\section{Required temperature of a heated abatement tube: a wrong root and its repair}

A nitrogen stream carrying dilute NF$_3$ passes through an electrically heated tube. We seek the lowest temperature at which the tube destroys 95 percent of the NF$_3$, allowing for the thermal expansion of the gas. The first solution given below is \textbf{wrong}: it inverts a correct design equation on the wrong branch of the Lambert function.

\subsection{Model and design equation}

The gas is ideal and moves in steady plug flow, without axial mixing. Its temperature $T$ and pressure $P$ are uniform over the reacting volume $V$. It is brought from the inlet temperature $T_{\mathrm{in}}$ to $T$ before it enters this volume, and no reaction takes place outside the volume. The NF$_3$ is taken in the dilute limit, so that its reaction changes neither the temperature nor the total molar flow $\dot n$. It is lost irreversibly at the rate $kC$ per unit volume, where $C$ is its molar concentration and
\begin{equation}
k(T)=A\exp\left(-\frac{E}{RT}\right).
\label{eq:arrhenius}
\end{equation}
Here $R$ is the gas constant, and the prefactor $A$ and the molar activation energy $E$ are positive constants. The penetration is the fraction of the entering NF$_3$ that leaves the tube. Its target value is $p$, with $0<p<1$, so the target destruction is $1-p$.

The tube has a uniform cross-section, a volume $V=5000$ cm$^3$ and a length $\ell=1$ m. It carries $\dot n=0.04$ mol/s at $P=100$ kPa, supplied at $T_{\mathrm{in}}=300$ K, and the target is $p=0.050$. For the kinetics we assume $A=1.0 \times 10^{10}$ s$^{-1}$ and $E=200$ kJ/mol. These two values are parameters of a model, and the temperatures computed from them belong to the model tube and are not measured properties of NF$_3$.

Let $y$ be the mole fraction of NF$_3$ and $v$ the volume traversed from the entrance. The ideal gas law gives $C=yP/(RT)$, and the balance over a slice of the tube is
\begin{equation}
\dot n\,\frac{dy}{dv}=-k\,\frac{P}{RT}\,y .
\label{eq:balance}
\end{equation}
Integration from $v=0$ to $v=V$ gives
\begin{equation}
\frac{y_{\mathrm{out}}}{y_{\mathrm{in}}}=e^{-D},\qquad D(T)=k(T)\,\tau(T),\qquad \tau(T)=\frac{PV}{\dot nRT}.
\label{eq:damkohler}
\end{equation}
The residence time $\tau$ is the amount of gas in the tube, $PV/(RT)$, divided by the molar flow. It falls as $1/T$ because the gas expands. The product $D$ is the Damk\"ohler number, and the target is reached when $D$ equals $L=\ln(1/p)$. With the variable $x=E/(RT)$ we have $1/(RT)=x/E$, and therefore
\begin{equation}
D=\frac{AVP}{\dot nE}\,x\,e^{-x}.
\label{eq:Dx}
\end{equation}
The condition $D=L$ becomes the design equation
\begin{equation}
x\,e^{-x}=\beta,\qquad \beta=\frac{\dot nE\ln(1/p)}{AVP}.
\label{eq:design}
\end{equation}
Both $\dot nE$ and $AVP$ are powers, so $\beta$ is a pure number. For the model tube $L=2.996$ and $\beta=4.79 \times 10^{-9}$.

\subsection{The wrong attempt}

\textbf{The following argument contains a faulty step, and its result is wrong.} Change the sign of both sides of Eq.~\eqref{eq:design}:
\begin{equation}
(-x)\,e^{-x}=-\beta .
\label{eq:lambertform}
\end{equation}
This has the form $we^{w}=z$, with $w=-x$ and $z=-\beta$, which the Lambert function inverts. Apply its principal branch $W_0$, the one with $W_0(0)=0$, to both sides and conclude that
\begin{equation}
x=x_{\mathrm w}=-W_0(-\beta)\qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
This gives $x_{\mathrm w}=4.79 \times 10^{-9}$, and the attempt reports the required temperature as
\begin{equation}
T_{\mathrm w}=\frac{E}{Rx_{\mathrm w}}=5.02 \times 10^{12}\ \mathrm{K}\qquad\text{(wrong)}.
\label{eq:wrongT}
\end{equation}
It then checks the answer by substitution. At $T_{\mathrm w}$ the rate constant is $1.00 \times 10^{10}$ s$^{-1}$ and the residence time is $3.00 \times 10^{-10}$ s. Their product is $2.996$, the destruction is $95$ percent, and the attempt accepts the result.

\subsection{The symptom}

The substitution succeeds because $T_{\mathrm w}$ does solve $D(T)=L$. It does not test whether $T_{\mathrm w}$ is the lowest solution, or whether the flow it describes is possible. Three other checks expose the error.

\emph{The state of the gas is impossible.} To cross the tube in the residence time just found, the gas would have to move at $\ell/\tau=3.34 \times 10^{9}$ m/s, which is $11.1$ times the speed of light. The root is a property of the formulas \eqref{eq:arrhenius} and \eqref{eq:damkohler}, and no flow in this tube can realise it.

\emph{A much colder tube does better.} At a trial temperature of 1100 K, Eq.~\eqref{eq:damkohler} gives $D=4.35$ and a destruction of $98.7$ percent. This exceeds the target, so $T_{\mathrm w}$ cannot be the lowest temperature that meets it.

\emph{The trends are reversed.} The logarithmic differential of Eq.~\eqref{eq:design} is $(1-x)\,d\ln x=d\ln\beta$, and that of $T=E/(Rx)$ is $d\ln T=d\ln E-d\ln x$. Eliminating $d\ln x$ gives, at any root with $x\neq1$,
\begin{equation}
d\ln T=\frac{x\,d\ln E+d\ln\dot n+d\ln L-d\ln(AVP)}{x-1}.
\label{eq:sensitivity}
\end{equation}
At $x_{\mathrm w}$ the denominator is negative, and $\partial\ln T/\partial\ln\dot n=-1.00$. According to the attempt, doubling the flow halves the required temperature, doubling the volume doubles it, and a stricter target lowers it. Yet Eq.~\eqref{eq:damkohler} shows that a larger flow reduces $D$ at every temperature. It can remove temperatures from the set that meets the target but cannot add any, so the lowest member of that set cannot fall.

The dependence on the activation energy shows what the attempt has computed. Equation~\eqref{eq:sensitivity} gives $\partial\ln T/\partial\ln E=-4.79 \times 10^{-9}$, so the barrier has practically dropped out of the answer. Indeed, writing Eq.~\eqref{eq:design} as $1/x=e^{-x}/\beta$ turns Eq.~\eqref{eq:wrongT} into
\begin{equation}
T_{\mathrm w}=\frac{AVP}{\dot nRL}\,e^{-x_{\mathrm w}},
\label{eq:saturated}
\end{equation}
where the exponential lies between $1-x_{\mathrm w}$ and $1$. The rate constant has saturated at $A$, and $T_{\mathrm w}$ is the temperature at which expansion has cut the residence time to about $L/A$.

\subsection{The faulty line}

Equations \eqref{eq:balance} to \eqref{eq:lambertform} follow from the premises. The fault is the passage from Eq.~\eqref{eq:lambertform} to Eq.~\eqref{eq:faulty}, which treats $we^{w}$ as a one-to-one function. Its derivative is $(1+w)e^{w}$. As $w$ increases from $-\infty$ to $-1$, the function falls from $0$ to $-1/e$, and as $w$ continues from $-1$ to $0$ it rises back to $0$. Each $z$ with $-1/e<z<0$ therefore has two real preimages, which define the two real branches of the Lambert function:
\begin{equation}
W_{-1}(z)<-1<W_0(z)<0 .
\label{eq:branches}
\end{equation}
The branches meet at $z=-1/e$, where both equal $-1$.

It follows that, for real $w$, the identity $W_0(we^{w})=w$ holds if and only if $w\geq-1$. By using it with $w=-x$, the attempt imposed the unstated condition $x\leq1$, that is,
\begin{equation}
T\geq T_*=\frac{E}{R}=2.41 \times 10^{4}\ \mathrm{K}.
\label{eq:Tstar}
\end{equation}
Every temperature below $T_*$ was excluded by this step, whatever the flow, the volume or the target.

\subsection{The mended derivation}

The requirement is an inequality: the penetration must not exceed $p$, so $D(T)\geq L$. We first determine the set of temperatures that satisfy it and then take the lowest. From Eqs.~\eqref{eq:arrhenius} and \eqref{eq:damkohler},
\begin{equation}
\frac{d\ln D}{d\ln T}=\frac{E}{RT}-1=x-1 .
\label{eq:slope}
\end{equation}
The term $x$ is the gain from faster reaction, and the term $-1$ is the loss from shorter residence. Below $T_*$ the gain prevails and heating improves the destruction. Above $T_*$ the loss prevails and heating impairs it. Moreover, $D$ tends to zero as $T\to0$, through the Arrhenius factor, and as $T\to\infty$, through the residence time. It thus has a single maximum, at $x=1$, of height
\begin{equation}
D_{\max}=\frac{AVP}{e\,\dot nE}=\frac{L}{e\beta}.
\label{eq:Dmax}
\end{equation}

For $\beta>1/e$ the maximum lies below $L$, and no temperature meets the target. For $\beta=1/e$ the target is met at the single temperature $T_*$. For $0<\beta<1/e$ it is met on the closed interval between the two roots of Eq.~\eqref{eq:design},
\begin{equation}
-W_0(-\beta)\leq x\leq-W_{-1}(-\beta).
\label{eq:window}
\end{equation}
Since $T$ decreases as $x$ increases, the lowest temperature belongs to the largest $x$. Under the stated premises, and for $0<\beta\leq1/e$, the required temperature is therefore
\begin{equation}
\boxed{\;T_{\mathrm r}=\frac{E}{Rx_{\mathrm r}},\qquad x_{\mathrm r}=-W_{-1}\left(-\frac{\dot nE\ln(1/p)}{AVP}\right).\;}
\label{eq:result}
\end{equation}
The attempt found the other end of the interval: $T_{\mathrm w}$ is the highest temperature at which the formulas of the model still meet the target.

A steep rise to a single maximum at $T_*$, followed by a $1/T$ decline along the saturated limit $A\tau$, makes $D$ cross the target level $L=2.996$ twice. The figure shows $D(T)$ on logarithmic axes for the model tube, with $\dot n$, $V$, $P$, $A$ and $E$ held at their stated values. The branch $W_{-1}$ gives the rising crossing at $T_{\mathrm r}=1081$ K, while $W_0$ gives the falling one at $T_{\mathrm w}=5.02 \times 10^{12}$ K, which no flow in this tube can realise.

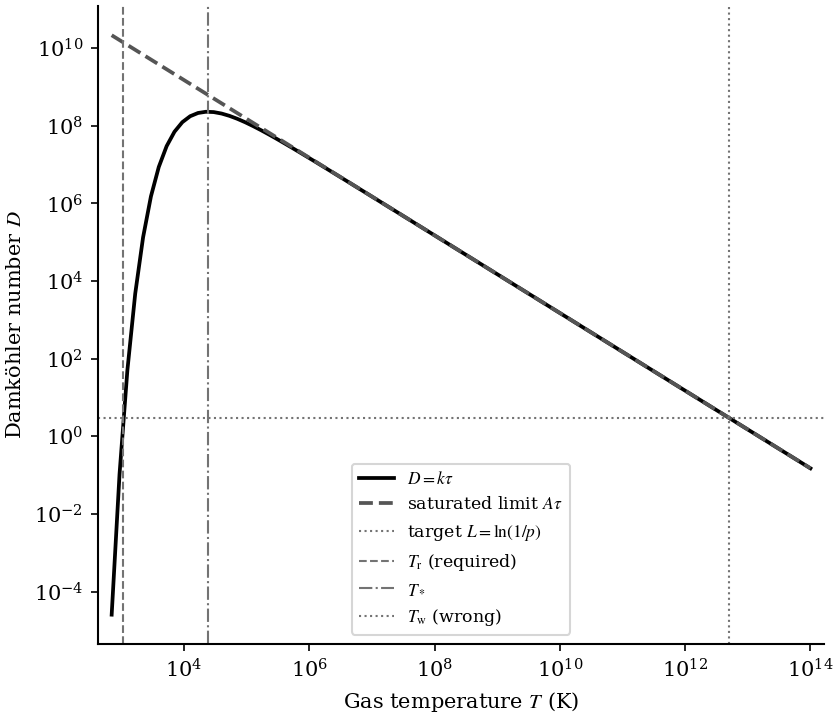

For $\beta<1/e$ the root can be evaluated by an iteration that selects the correct branch by construction. With $\Lambda=\ln(1/\beta)>1$, the logarithm of Eq.~\eqref{eq:design} reads $x=\Lambda+\ln x$, and we set
\begin{equation}
x^{(0)}=\Lambda,\qquad x^{(j+1)}=\Lambda+\ln x^{(j)} .
\label{eq:iteration}
\end{equation}
The starting value lies between $1$ and $x_{\mathrm r}$, because $x_{\mathrm r}=\Lambda+\ln x_{\mathrm r}>\Lambda$. The first step raises it, and the map is an increasing function that leaves $x_{\mathrm r}$ fixed. The sequence consequently rises and stays below $x_{\mathrm r}$. Its limit is a root greater than $1$, which must be $x_{\mathrm r}$.

For the model tube $\Lambda=19.156$, and the next three iterates are $22.109$, $22.252$ and $22.259$. The limit and the required temperature are
\begin{equation}
x_{\mathrm r}=22.259,\qquad T_{\mathrm r}=1081\ \mathrm{K}.
\label{eq:rightT}
\end{equation}
Here the rate constant is $2.15$ s$^{-1}$ and the residence time is $1.39$ s, with the product $2.996$ as required. This root passes the three checks that the other failed. The gas moves at $0.719$ m/s. The temperature lies below the trial value of 1100 K, at which the target was exceeded. Finally, Eq.~\eqref{eq:sensitivity} gives $\partial\ln T/\partial\ln\dot n=0.0470$ and $\partial\ln T/\partial\ln E=1.05$, so more flow or a higher barrier calls for a hotter tube.

The second root arises from the factor $1/T$ in the residence time, but discarding that factor is no repair. If $\tau$ is frozen at its inlet value $\tau_{\mathrm{in}}=PV/(\dot nRT_{\mathrm{in}})=5.01$ s, the condition $k\tau_{\mathrm{in}}=L$ has the single solution
\begin{equation}
T_{\mathrm c}=\frac{E}{R\ln(A\tau_{\mathrm{in}}/L)}=1022\ \mathrm{K},
\label{eq:cold}
\end{equation}
which is $59$ K too low. At $T_{\mathrm c}$ the expanded gas stays in the tube for the time $\tau_{\mathrm{in}}T_{\mathrm{in}}/T_{\mathrm c}$. Hence $D=LT_{\mathrm{in}}/T_{\mathrm c}$, the penetration is $p^{T_{\mathrm{in}}/T_{\mathrm c}}$, and the destruction is $58.5$ percent instead of 95 percent. The Lambert function accounts for the expansion, and the choice of $W_{-1}$ selects the root on the side where heating helps.

\subsection{Size of the error}

Both roots satisfy Eq.~\eqref{eq:design}, so $x_{\mathrm w}e^{-x_{\mathrm w}}=x_{\mathrm r}e^{-x_{\mathrm r}}$. The ratio of the wrong temperature to the right one is then
\begin{equation}
\frac{T_{\mathrm w}}{T_{\mathrm r}}=\frac{x_{\mathrm r}}{x_{\mathrm w}}=\exp(x_{\mathrm r}-x_{\mathrm w})=4.64 \times 10^{9}.
\label{eq:ratio}
\end{equation}
The attempt overstates the temperature by more than nine orders of magnitude. The exponential in Eq.~\eqref{eq:ratio} is also the ratio $k(T_{\mathrm w})/k(T_{\mathrm r})$. The rate constant is thus too large, and the residence time too small, by the same factor. The two errors cancel in $D$, which is why substitution could not reveal them.

The table compares the two branches when one condition at a time is changed. In each case the wrong temperature moves in the direction opposite to the required one.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $\beta$ & $T_{\mathrm r}$ (K) & $T_{\mathrm w}$ (K), wrong \\
\hline
Conditions as given & $4.79 \times 10^{-9}$ & $1081$ & $5.02 \times 10^{12}$ \\
Flow doubled & $9.59 \times 10^{-9}$ & $1117$ & $2.51 \times 10^{12}$ \\
Volume doubled & $2.40 \times 10^{-9}$ & $1047$ & $1.00 \times 10^{13}$ \\
Destruction of 99 percent & $7.37 \times 10^{-9}$ & $1103$ & $3.26 \times 10^{12}$ \\
\hline
\end{tabular}
\end{center}

As $\beta$ decreases, $x_{\mathrm r}$ grows and $x_{\mathrm w}$ shrinks, so the ratio in Eq.~\eqref{eq:ratio} increases. A larger tube or a smaller flow therefore makes the error worse, while the error vanishes at the limit of feasibility, $\beta=1/e$.

The error carries over to the electrical rating. Assume a constant molar heat capacity $c_p=3.5\,R$ for the stream, with no heat lost through the wall and none recovered from the exhaust. The heater must then supply
\begin{equation}
\dot Q=\dot n\,c_p\,(T-T_{\mathrm{in}}).
\label{eq:power}
\end{equation}
The principal branch would call for $5.84 \times 10^{12}$ W. The branch $W_{-1}$ gives $909$ W, which holds the model tube at $1081$ K and destroys 95 percent of the NF$_3$.